\section*{Anisotropic plastic strain from a viscoelastic ion track}

\subsection*{System and conventions}

A swift ion crosses a metallic-glass foil of thickness $h$ along $z$. The glass is a homogeneous, isotropic, linear elastic solid with shear modulus $\mu>0$, Poisson ratio $-1<\nu<1/2$ and Lam\'e constant $\lambda=2\mu\nu/(1-2\nu)$. Tension and elongation are positive. $\Delta T$ is the temperature excess over the unheated foil, $\alpha$ the linear expansion coefficient, $\rho$ the density, $C$ the heat capacity per mass, and $S_e$ the heat deposited per length of ion path.

Common premises:
\begin{enumerate}
\item The heat $S_e$ appears at once on the axis and spreads radially with constant diffusivity $D$. $S_e$, $\rho$, $C$ and $\alpha$ are constant, and there is no latent heat.
\item Sharp-track closure: the track is a cylinder of radius $b$ and uniform excess $\Delta T_f$ in unheated surroundings. Its section $A=\pi b^2$ is the largest area that the isotherm $\Delta T_f$ encloses in the course of time.
\item At $\Delta T_f$ the shear stress in the track relaxes completely by volume-conserving flow. The flow then freezes, and cooling is elastic.
\item $b\ll h$, so the surroundings hold the axial strain of the embedded track at zero.
\end{enumerate}

The retained strain is the stress-free strain of the cooled track, that is, the strain of a track segment cut free of its surroundings. By axial symmetry and volume conservation it is $\mathrm{diag}(p,p,-2p)$. The strain per fluence is the limit of $\bar\varepsilon/\Phi$ for fluence $\Phi\to0$, with $\bar\varepsilon$ the volume-averaged strain of the traction-free foil.

\subsection*{Result}

\begin{equation}
p=\frac{1+\nu}{5-4\nu}\,\alpha\,\Delta T_f ,
\label{p}
\end{equation}
\begin{equation}
\frac{\bar\varepsilon_{xx}}{\Phi}=\frac{\bar\varepsilon_{yy}}{\Phi}=pA
=\frac{1+\nu}{5-4\nu}\,\frac{\alpha S_e}{\mathrm{e}\,\rho C},
\qquad
\frac{\bar\varepsilon_{zz}}{\Phi}=-2pA .
\label{main}
\end{equation}
Here $\mathrm{e}$ is the base of natural logarithms. For $\alpha>0$ the foil widens across the beam and thins along it. $\Delta T_f$ cancels in (\ref{main}), because $p$ grows as $\Delta T_f$ and $A$ falls as $1/\Delta T_f$.

\emph{Numerical case.} A model metallic-glass foil of thickness 1000 nm is crossed by 300 MeV Xe ions. Assumed parameters: $\nu=$ 0.4, $\alpha=$ 10 ppm/K, $\rho=$ 10 g/cm$^3$, $C=$ 0.3 J/(g K), $S_e=$ 30 keV/nm, $\Delta T_f=$ 400 K. The model then gives:
\begin{itemize}
\item energy lost in the foil: 30 MeV, less than the ion energy;
\item track radius: $b=$ 21.7 nm;
\item retained transverse strain: $p=$ 0.165 \%;
\item transverse strain per fluence: 2.43 nm$^2$.
\end{itemize}
At a fluence of 10⁹ cm$^{-2}$ the summed track sections are 1.47 \% of the foil area, and the transverse strain is 24.3 ppm.

\subsection*{Route 1: force balance and a moving isotherm}

\emph{Stress in the hot track.} Write $\vartheta=\alpha\Delta T_f$ and let the track wall move outwards by $\kappa b$. The uniform total strain in the track is $\mathrm{diag}(\kappa,\kappa,0)$. Subtracting thermal and plastic strain leaves the elastic strain
\begin{equation}
\mathrm{diag}(\kappa-\vartheta-p,\;\kappa-\vartheta-p,\;2p-\vartheta),
\end{equation}
whose trace is $2\kappa-3\vartheta$. Hooke's law gives
\begin{equation}
\sigma_{rr}=2\mu(\kappa-\vartheta-p)+\lambda(2\kappa-3\vartheta),
\qquad
\sigma_{zz}=2\mu(2p-\vartheta)+\lambda(2\kappa-3\vartheta).
\end{equation}

\emph{Surroundings.} Radial equilibrium at zero axial strain reads
\begin{equation}
\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]=0 .
\end{equation}
The solution that decays and meets the wall is $u=\kappa b^2/r$. Its strain has zero trace, so the radial stress just outside the wall is $2\mu u'(b)=-2\mu\kappa$.

\emph{Two conditions.} Relaxed shear means $\sigma_{rr}=\sigma_{zz}$, hence $\kappa=3p$. Continuity of radial traction then gives
\begin{equation}
2\mu(2p-\vartheta)+\lambda(6p-3\vartheta)=-6\mu p ,
\end{equation}
\begin{equation}
p=\frac{2\mu+3\lambda}{10\mu+6\lambda}\,\vartheta .
\end{equation}
With $\lambda=2\mu\nu/(1-2\nu)$ the numerator is $2\mu(1+\nu)/(1-2\nu)$ and the denominator $2\mu(5-4\nu)/(1-2\nu)$. Their ratio is (\ref{p}).

\emph{After cooling.} The thermal strain vanishes and $p$ stays. With wall displacement $\kappa' b$, traction continuity becomes $2\mu(\kappa'-p)+2\lambda\kappa'=-2\mu\kappa'$, so
\begin{equation}
\kappa'=\frac{1-2\nu}{2(1-\nu)}\,p .
\end{equation}
The embedded track thus shows the transverse strain $\kappa'$, not $p$. The foil strain needs an average over track and surroundings.

\emph{Track section.} The line source has the temperature field
\begin{equation}
\Delta T(r,t)=\frac{S_e}{\rho C\,q}\,\mathrm{e}^{-\pi r^2/q},\qquad q=4\pi Dt .
\label{gauss}
\end{equation}
Set $Q=S_e/(\rho C\Delta T_f)$. While $q<Q$, the isotherm $\Delta T_f$ encloses the area
\begin{equation}
A(q)=q\ln\frac{Q}{q},\qquad \frac{dA}{dq}=\ln\frac{Q}{q}-1,\qquad \frac{d^2A}{dq^2}=-\frac1q<0 .
\end{equation}
The isotherm first expands and then retracts. Its largest area occurs at $q=Q/\mathrm{e}$:
\begin{equation}
A=\frac{Q}{\mathrm{e}}=\frac{S_e}{\mathrm{e}\,\rho C\,\Delta T_f}.
\end{equation}

\emph{Foil average.} For a body in equilibrium without body forces,
\begin{equation}
\int\sigma_{ij}\,dV=\oint t_i x_j\,dS ,
\end{equation}
where $t_i$ is the surface traction. A traction-free foil therefore has zero mean stress. Its compliance is homogeneous, so its mean elastic strain is zero too, and the mean total strain equals the mean retained strain. Tracks through the whole thickness fill the volume fraction $\Phi A$ in the dilute limit. Hence $\bar\varepsilon=\Phi A\,\mathrm{diag}(p,p,-2p)$, and inserting $p$ and $A$ gives (\ref{main}).

\subsection*{Route 2: energy minimum and local peak temperature}

\emph{Principle.} Flow in the track lowers the elastic energy until no volume-conserving plastic strain there can lower it further. The relaxed state minimises the energy over the displacement and over the traceless plastic strain in the track.

\emph{Energy outside.} For a radial displacement $u(r)$ with zero axial strain, the energy density is
\begin{equation}
\frac{\lambda}{2}\left(u'+\frac ur\right)^2+\mu\left(u'^2+\frac{u^2}{r^2}\right)
=\left(\frac{\lambda}{2}+\mu\right)\left(u'+\frac ur\right)^2-2\mu\frac{uu'}{r}.
\end{equation}
Integrate over $2\pi r\,dr$ from $b$ to infinity, with $u(b)=\kappa b$ and $u(\infty)=0$. The last term gives $2\pi\mu\kappa^2b^2$ for every such $u$. The squared term is non-negative and vanishes when $ru$ is constant. The minimum energy per track length is therefore $2\pi\mu\kappa^2b^2$.

\emph{Energy inside.} The wall displacement fixes the mean total strain at $\mathrm{diag}(\kappa,\kappa,0)$. Let $\mathrm{diag}(p,p,-2p)$ be the mean plastic strain. The elastic energy density is a convex function of the elastic strain, so by Jensen's inequality its mean is at least its value at the mean strain. Uniform strain attains this bound. Divided by $\pi b^2$, the total energy per length is
\begin{equation}
w=\frac{\lambda}{2}(2\kappa-3\vartheta)^2
+\mu\left[2(\kappa-\vartheta-p)^2+(2p-\vartheta)^2\right]+2\mu\kappa^2 ,
\end{equation}
with $\vartheta=\alpha\Delta T_f$ as the thermal strain.

\emph{Minimum.} The stationarity conditions are
\begin{equation}
\frac{\partial w}{\partial p}=4\mu(3p-\kappa)=0,
\qquad
\frac{\partial w}{\partial\kappa}=2\lambda(2\kappa-3\vartheta)+4\mu(2\kappa-\vartheta-p)=0 .
\end{equation}
The first gives $\kappa=3p$. The second becomes
\begin{equation}
(12\lambda+20\mu)\,p=(6\lambda+4\mu)\,\vartheta ,
\end{equation}
which is (\ref{p}) once $\lambda$ is expressed by $\nu$. The second derivative $\partial^2w/\partial p^2=12\mu$ is positive. The Hessian determinant is $16\mu(3\lambda+5\mu)$, positive because $3\lambda+2\mu=2\mu(1+\nu)/(1-2\nu)>0$. The stationary point is the unique minimum.

\emph{Track section.} Stay at a fixed radius $r$ and follow the temperature in time. With $a=\pi r^2$ and $q=4\pi Dt$, the line-source field is $\Delta T=(S_e/\rho C)\,q^{-1}\mathrm{e}^{-a/q}$, and
\begin{equation}
\frac{\partial\Delta T}{\partial q}=\frac{S_e}{\rho C}\,\frac{a-q}{q^3}\,\mathrm{e}^{-a/q}.
\end{equation}
The derivative changes from positive to negative at $q=a$. The local peak excess is thus
\begin{equation}
\Delta T_{\max}(r)=\frac{S_e}{\mathrm{e}\,\rho C\,\pi r^2}.
\end{equation}
It falls with $r$. The points that ever reach $\Delta T_f$ fill the disc on which $\Delta T_{\max}\ge\Delta T_f$, whose area is $A=S_e/(\mathrm{e}\rho C\Delta T_f)$.

The local peak excess $\Delta T_{\max}(r)$ is the envelope of the radial profiles at successive times, plotted for $S_e=$ 30 keV/nm, $\rho=$ 10 g/cm$^3$, $C=$ 0.3 J/(g K) and $\Delta T_f=$ 400 K. The profile at $q=A$ touches the envelope at the track wall $r=b$, where the excess is $\Delta T_f$. The earlier and the later profile fall to $\Delta T_f$ at smaller radii, so the largest isotherm of Route 1 and the local peak of Route 2 mark the same wall.

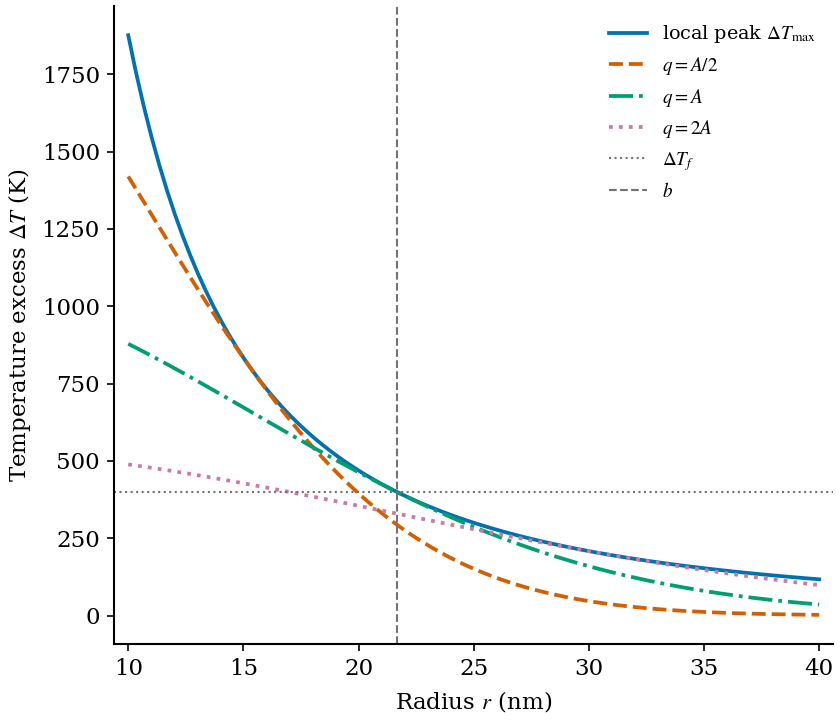

\emph{Foil strain by reciprocity.} Let state 1 be the foil without tracks under a uniform test stress $\Sigma$ along $x$. Let state 2 be the traction-free foil with frozen tracks. Denote elastic strains by $e$ and the retained strain field by $\varepsilon^p$. Virtual work of the stress of state 1 on the strain of state 2 gives
\begin{equation}
\Sigma V\bar\varepsilon_{xx}=\int\sigma^{(1)}\!:\!e^{(2)}\,dV+\int\sigma^{(1)}\!:\!\varepsilon^{p}\,dV .
\end{equation}
By the symmetry of the stiffness, the first integral equals $\int\sigma^{(2)}\!:\!e^{(1)}dV$. This is the work of the surface tractions of state 2 on the displacement of state 1, which is zero. For $N$ tracks the second integral is $\Sigma pNAh$. A foil of area $F$ has $V=Fh$ and $N=\Phi F$, so $\bar\varepsilon_{xx}=\Phi pA$. The same argument with the test stress along $y$ or $z$ gives $\Phi pA$ or $-2\Phi pA$. Inserting $p$ and $A$ gives (\ref{main}).

\subsection*{What each route assumes}

\emph{Both routes} rest on the four common premises, equal elastic constants in track and surroundings, and the dilute limit. In that limit each track forms in a stress-free foil.

The sharp-track closure enters both. When the isotherm is widest, $q=A$, and the field (\ref{gauss}) has the mean excess
\begin{equation}
\langle\Delta T\rangle=\frac{S_e}{\rho C A}\left(1-\frac1{\mathrm{e}}\right)=(\mathrm{e}-1)\,\Delta T_f
\end{equation}
inside it. The closure assigns $\Delta T_f$ to this section instead. The maximum in (\ref{main}) is the maximum of $pA(t)$ over time under this closure. Progressive freezing from the rim inwards lies outside the premises.

\emph{Route 1} further takes the plastic strain as uniform in the track and sets the shear stress there to zero. Its foil average uses zero mean stress and a homogeneous compliance.

\emph{Route 2} takes complete relaxation as a minimum of elastic energy. It does not presuppose uniform plastic strain: the energy minimum fixes its mean, and the foil strain depends on the plastic strain through this mean. Its foil average uses a symmetric stiffness and a uniform test stress, for which the foil must again be elastically homogeneous.